## The isotope exponent and its sum rule in compounds

An isotope substitution changes the mass of a nucleus and leaves its charge unchanged. For an element of atomic mass $M$, and for a compound whose species $i=1,\dots,r$ have masses $M_i$, the isotope exponent and the partial isotope exponents are defined by

$$
\alpha=-\frac{d\ln T_c}{d\ln M},\qquad
\alpha_i=-\left(\frac{\partial\ln T_c}{\partial\ln M_i}\right)_{M_{j\ne i}} . \tag{1}
$$

We show that the masses enter the BCS model through a single energy, the phonon cutoff. The exponents of the critical temperature $T_c$, the zero-temperature gap $\Delta_0$ and the critical field $H_c(0)$ then follow from the mass dependence of that energy.

### Premises and conventions

SI units are used. The results hold under four premises.

1. **Adiabatic, harmonic lattice.** The atoms vibrate harmonically about a stable minimum of the Born–Oppenheimer energy surface. The electronic Hamiltonian that defines this surface contains no nuclear mass. The equilibrium structure, the force constants, the electron bands and the gradients of the crystal potential are therefore independent of the masses.
2. **Phonon cutoff.** The cutoff frequency $\omega_c$ is a differentiable function of the masses, constructed from the phonon spectrum. If all phonon frequencies are multiplied by a common factor at fixed eigenvectors, $\omega_c$ is multiplied by that factor. We write $\varepsilon_c=\hbar\omega_c$.
3. **BCS interaction.** Pairs of electrons with opposite momenta and spins attract with a constant strength $V>0$ when their energies $\xi$, measured from the Fermi level, satisfy $|\xi|<\varepsilon_c$. There is no other interaction. $V$ has the dimension of energy times volume and is the Fermi-surface average of the static phonon-mediated attraction, taken to be finite.
4. **Mean-field theory.** The gap $\Delta$ is uniform and isotropic and is treated in mean-field theory. The normal-state density of states $N_0$, per spin and per unit volume, is constant in the shell $|\xi|<\varepsilon_c$. The coupling constant is $\lambda=N_0V$.

### Step 1: Mass dependence of the phonons

Let the unit cell contain $n$ atoms, $n_i$ of them of species $i$. At wave vector $\mathbf q$ the force constants form a Hermitian $3n\times3n$ matrix $\Phi$, which is positive definite for $\mathbf q\ne0$ because the lattice is stable. Let $P_i$ project onto the coordinates of species $i$, so that $\sum_iP_i=1$ and the mass matrix is $\mathsf M=\sum_iM_iP_i$.

The equation of motion for the displacement amplitudes is $\omega^2\mathsf Mu=\Phi u$. The substitution $u=\mathsf M^{-1/2}e$ turns it into a Hermitian eigenvalue problem with orthonormal eigenvectors $e_\nu$:

$$
De_\nu=\omega_\nu^2e_\nu,\qquad D=\mathsf M^{-1/2}\,\Phi\,\mathsf M^{-1/2}. \tag{2}
$$

Multiply every mass by the same factor $s>0$. By premise 1, $\Phi$ is unchanged, so $D$ becomes $D/s$. The eigenvectors stay the same and every frequency is multiplied by $s^{-1/2}$. Premise 2 then gives

$$
\varepsilon_c(sM_1,\dots,sM_r)=s^{-1/2}\,\varepsilon_c(M_1,\dots,M_r). \tag{3}
$$

For an element this reads $\varepsilon_c\propto M^{-1/2}$.

### Step 2: The coupling constant contains no mass

To first order in the displacements, the matrix element for scattering an electron through $\mathbf q$ is $F^\dagger u$. The vector $F$ consists of electronic matrix elements of the gradient of the crystal potential, with the normalisation to the number of cells included, and is independent of the masses. A quantised mode has the zero-point amplitude $(\hbar/2\omega_\nu)^{1/2}\,\mathsf M^{-1/2}e_\nu$, so its coupling to the electron is

$$
g_\nu=\sqrt{\frac{\hbar}{2\omega_\nu}}\;F^\dagger\mathsf M^{-1/2}e_\nu .
$$

In second-order perturbation theory, exchange of this phonon between two electrons on the Fermi surface, with zero energy transfer, gives the interaction $-2|g_\nu|^2/\hbar\omega_\nu$. We sum over branches using $\sum_\nu e_\nu e_\nu^\dagger/\omega_\nu^2=D^{-1}=\mathsf M^{1/2}\Phi^{-1}\mathsf M^{1/2}$, valid for $\mathbf q\ne0$:

$$
\sum_\nu\frac{2|g_\nu|^2}{\hbar\omega_\nu}
=F^\dagger\mathsf M^{-1/2}D^{-1}\mathsf M^{-1/2}F
=F^\dagger\Phi^{-1}F . \tag{4}
$$

The masses have cancelled. The Fermi surface over which (4) is averaged and the density of states $N_0$ are also independent of them. Hence $\lambda=N_0V$ is independent of each $M_i$ separately.

### Step 3: Scaling form of the free energy

The mean-field Hamiltonian has quasiparticle energies $E=\sqrt{\xi^2+\Delta^2}$. Each pair of states $(\mathbf k\uparrow,-\mathbf k\downarrow)$ in the shell contributes to the grand potential the amount

$$
\xi-E-2k_BT\ln\left(1+e^{-E/k_BT}\right)=\xi-2k_BT\ln\left(2\cosh\frac{E}{2k_BT}\right),
$$

and the mean-field decoupling adds $\Delta^2/V$ per unit volume. Subtract the normal state, $\Delta=0$, and integrate over the shell. Since the shell is symmetric about the Fermi level, both states contain the same number of electrons, and the result is the difference of the free-energy densities:

$$
f_s-f_n=\frac{\Delta^2}{V}-4N_0k_BT\int_0^{\varepsilon_c}\ln\frac{\cosh(E/2k_BT)}{\cosh(\xi/2k_BT)}\,d\xi . \tag{5}
$$

Now measure all energies in units of the cutoff, with $x=\xi/\varepsilon_c$, $\delta=\Delta/\varepsilon_c$, $t=k_BT/\varepsilon_c$ and $y=\sqrt{x^2+\delta^2}$. Then

$$
f_s-f_n=N_0\varepsilon_c^2\,\varphi(\delta,t;\lambda),\qquad
\varphi=\frac{\delta^2}{\lambda}-4t\int_0^1\ln\frac{\cosh(y/2t)}{\cosh(x/2t)}\,dx . \tag{6}
$$

By Step 2, the function $\varphi$ contains no mass. Its derivative is

$$
\frac{\partial\varphi}{\partial\delta}=2\delta\left[\frac1\lambda-J(\delta,t)\right],\qquad
J(\delta,t)=\int_0^1\frac{\tanh(y/2t)}{y}\,dx , \tag{7}
$$

so a nonzero gap obeys the gap equation $J=1/\lambda$. Because $\tanh(y/2t)/y$ decreases with $y$, the integral $J$ falls monotonically to zero as $\delta$ grows. If $J(0,t)>1/\lambda$, there is thus one positive root $\delta(t;\lambda)$. The derivative (7) changes from negative to positive there, so the root is the minimum of $\varphi$. Otherwise the minimum is the normal state.

### Step 4: Critical temperature, gap and critical field

**Critical temperature.** The transition occurs at $J(0,t_c)=1/\lambda$. With $z=x/2t_c$ this condition becomes

$$
\int_0^{1/2t_c}\frac{\tanh z}{z}\,dz=\frac1\lambda,\qquad k_BT_c=\varepsilon_c\,t_c(\lambda). \tag{8}
$$

The integral increases monotonically from zero to infinity with its upper limit, so (8) fixes one $t_c$ for each $\lambda>0$.

For weak coupling the upper limit $Z=1/2t_c$ is large. Integration by parts gives $\tanh Z\,\ln Z-\int_0^Z\ln z\,\operatorname{sech}^2z\,dz$. As $Z\to\infty$, the last integral tends to $-\ln(4e^\gamma/\pi)$, where $\gamma$ is Euler's constant. Therefore

$$
k_BT_c\simeq\frac{2e^\gamma}{\pi}\,\varepsilon_c\,e^{-1/\lambda}\qquad(\lambda\to0), \tag{9}
$$

with $2e^\gamma/\pi=$ 1.134. The scaling arguments below use (8) and do not require this limit.

**Gap.** At $T=0$ the hyperbolic tangent in (7) equals one, and $J=\operatorname{arsinh}(1/\delta_0)$. The gap equation gives

$$
\Delta_0=\varepsilon_c\,\delta_0=\frac{\varepsilon_c}{\sinh(1/\lambda)} . \tag{10}
$$

**Critical field.** The thermodynamic critical field is defined by $\tfrac12\mu_0H_c^2=f_n-f_s$, evaluated at the minimum. As $t\to0$, the logarithm in (6) approaches $(y-x)/2t$, so

$$
\varphi=\frac{\delta_0^2}{\lambda}-2\int_0^1(y-x)\,dx
=\frac{\delta_0^2}{\lambda}-\sqrt{1+\delta_0^2}-\delta_0^2\operatorname{arsinh}\frac1{\delta_0}+1 .
$$

The first and third terms cancel by the gap equation. Using (10) in the remainder, we find $\varphi=1-\coth(1/\lambda)=-\tfrac12\delta_0^2\,(1-e^{-2/\lambda})$, and hence

$$
\mu_0H_c(0)=\Delta_0\sqrt{\mu_0N_0\left(1-e^{-2/\lambda}\right)} . \tag{11}
$$

### Step 5: The exponent of an element

By (8), (10) and (11), each of $T_c$, $\Delta_0$ and $H_c(0)$ is $\varepsilon_c$ times a factor independent of mass. With $\varepsilon_c\propto M^{-1/2}$ from (3),

$$
\boxed{\;\alpha=-\frac{d\ln T_c}{d\ln M}=-\frac{d\ln\Delta_0}{d\ln M}=-\frac{d\ln H_c(0)}{d\ln M}=\frac12\;} \tag{12}
$$

Integration between two isotopes of masses $M$ and $M'$ gives

$$
\frac{T_c'}{T_c}=\frac{\Delta_0'}{\Delta_0}=\frac{H_c'(0)}{H_c(0)}=\sqrt{\frac{M}{M'}} . \tag{13}
$$

The ratios $2\Delta_0/k_BT_c$ and $H_c(0)/T_c$ are therefore the same for both isotopes, and the condensation energy $\tfrac12\mu_0H_c(0)^2$ is proportional to $M^{-1}$.

The scaling extends to finite temperature. Since $t=t_c\,T/T_c$, equal values of $T/T_c$ mean equal values of $t$, and so of $\delta$ and $\varphi$. The curves of $\Delta/\Delta_0$ and $H_c/H_c(0)$ against $T/T_c$ thus coincide for all isotopes, and the exponent $1/2$ holds for $\Delta$ and $H_c$ at fixed $T/T_c$.

At fixed $T<T_c$ the argument $t$ changes with the mass as well. Equation (6) gives $H_c=\varepsilon_c\,h(k_BT/\varepsilon_c)$ with a function $h$ that contains no mass, and the chain rule yields

$$
-\left(\frac{\partial\ln H_c}{\partial\ln M}\right)_T=\frac12\left[1-\left(\frac{\partial\ln H_c}{\partial\ln T}\right)_M\right]. \tag{14}
$$

### Step 6: The sum rule in a compound

Steps 2 to 4 hold for any number of species. The factors multiplying $\varepsilon_c$ in (8), (10) and (11) are independent of every $M_i$, so $T_c$, $\Delta_0$ and $H_c(0)$ share the partial exponents

$$
\alpha_i=-\frac{\partial\ln\omega_c}{\partial\ln M_i}. \tag{15}
$$

Scaling all masses together, we obtain from (3) and (8)

$$
\ln T_c(sM_1,\dots,sM_r)=\ln T_c(M_1,\dots,M_r)-\tfrac12\ln s .
$$

Differentiate with respect to $\ln s$ at $s=1$. Each $\ln(sM_i)$ has unit derivative, so the left side gives $\sum_i\partial\ln T_c/\partial\ln M_i=-\sum_i\alpha_i$, while the right side gives $-1/2$. Thus

$$
\boxed{\;\sum_{i=1}^r\alpha_i=\frac12\;} \tag{16}
$$

This is Euler's theorem for a homogeneous function of degree $-1/2$. The sum runs over all species of the compound.

### Step 7: How the exponent is shared

The individual $\alpha_i$ follow from the eigenvectors. From $\partial\mathsf M^{-1/2}/\partial\ln M_i=-\tfrac12P_i\mathsf M^{-1/2}$ and (2) we have

$$
\frac{\partial D}{\partial\ln M_i}=-\tfrac12\left(P_iD+DP_i\right).
$$

For a nondegenerate mode of nonzero frequency, the Hellmann–Feynman theorem gives $\partial\omega_\nu^2/\partial\ln M_i=-\omega_\nu^2\,e_\nu^\dagger P_ie_\nu$, or

$$
-\frac{\partial\ln\omega_\nu}{\partial\ln M_i}=\frac12w_{i\nu},\qquad w_{i\nu}=e_\nu^\dagger P_ie_\nu . \tag{17}
$$

The kinetic energy of the mode is proportional to $u^\dagger\mathsf Mu=e_\nu^\dagger e_\nu$, so $w_{i\nu}$ is the fraction of it carried by species $i$. These fractions are nonnegative and add to one, which is the sum rule for a single mode.

Two choices of cutoff, both allowed by premise 2, show that the separate exponents depend on how $\omega_c$ is constructed.

First let $\omega_c$ be the geometric mean of all $3n$ branches over the wave vectors $\mathbf q\ne0$. At each wave vector, $\prod_\nu\omega_\nu^2=\det D=\det\Phi/\prod_iM_i^{3n_i}$. Taking the $6n$-th root gives $\omega_c\propto\prod_iM_i^{-n_i/2n}$, so $\alpha_i=n_i/2n$. In a diatomic compound AB both exponents are then $1/4$.

Next let $\omega_c$ be the frequency of a $\mathbf q=0$ optical mode of AB, in which the two sublattices move against each other along one axis with force constant $K$. The equations $M_A\ddot u_A=-K(u_A-u_B)$ and $M_B\ddot u_B=-K(u_B-u_A)$ give $\omega_c^2=K(1/M_A+1/M_B)$ for the relative coordinate. Equation (15) then yields

$$
\alpha_A=\frac{M_B}{2(M_A+M_B)},\qquad\alpha_B=\frac{M_A}{2(M_A+M_B)} . \tag{18}
$$

Here the lighter species has the larger exponent. Both choices satisfy (16).

### Numerical illustration: Zn-64 versus Zn-68

Take a model metal whose atoms have the mass of Zn-64, $M=$ 63.929 amu, or of Zn-68, $M'=$ 67.925 amu. Its assumed parameters are $\varepsilon_c/k_B=$ 300 K for the lighter isotope, $\lambda=$ 0.17, and $N_0=$ 10 eV$^{-1}$ nm$^{-3}$. The results below are those of this model.

The mass factor in (13) is $\sqrt{M/M'}=$ 0.9701. Numerical solution of (8) gives $t_c=$ 0.003161, and (3), (8), (10) and (11) give the following values.

| Quantity | Zn-64 model | Zn-68 model |
|---|---|---|
| $\varepsilon_c$ (meV) | 25.85 | 25.08 |
| $T_c$ (K) | 0.9484 | 0.9201 |
| $\Delta_0$ (meV) | 0.1442 | 0.1399 |
| $\mu_0H_c(0)$ (mT) | 6.469 | 6.275 |
| $2\Delta_0/k_BT_c$ | 3.528 | 3.528 |

The substitution lowers $T_c$ by 28.3 mK. The fractional decrease, common to $T_c$, $\Delta_0$ and $H_c(0)$, is 2.99 %. It is fixed by the mass ratio and is independent of the three assumed parameters.

If the same zinc atoms form species A of the optical-mode model, with a partner B of assumed mass 16 amu, (18) gives $\alpha_A=$ 0.100 and $\alpha_B=$ 0.400 at the Zn-64 mass. Replacing Zn-64 by Zn-68 multiplies $T_c$ by $[(1/M'+1/M_B)/(1/M+1/M_B)]^{1/2}=$ 0.9941, a decrease of 0.591 %. This is smaller than the decrease in the elemental model because zinc carries the share $\alpha_A$ of the total $\alpha_A+\alpha_B=1/2$.

The exponent passes from the partner to zinc as the partner becomes heavier, while the sum stays at $1/2$. The figure shows the two partial exponents (18) of the optical-mode model against $M_B$ at fixed $M_A=$ 63.929 amu, with the assumed $M_B=$ 16 amu marked. The curves cross at $1/4$ where the masses are equal, and on either side the lighter species has the larger share.

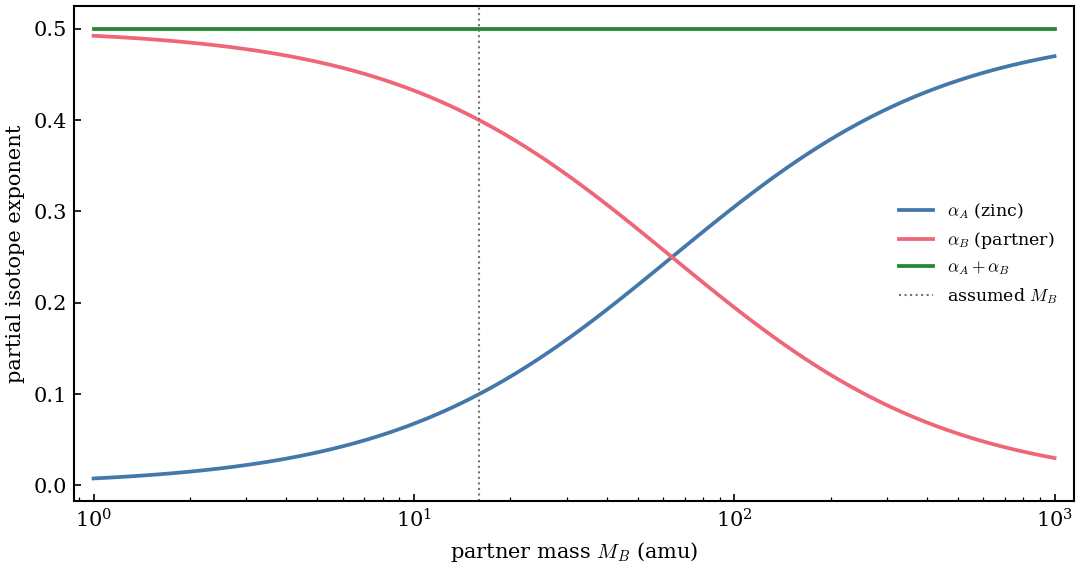

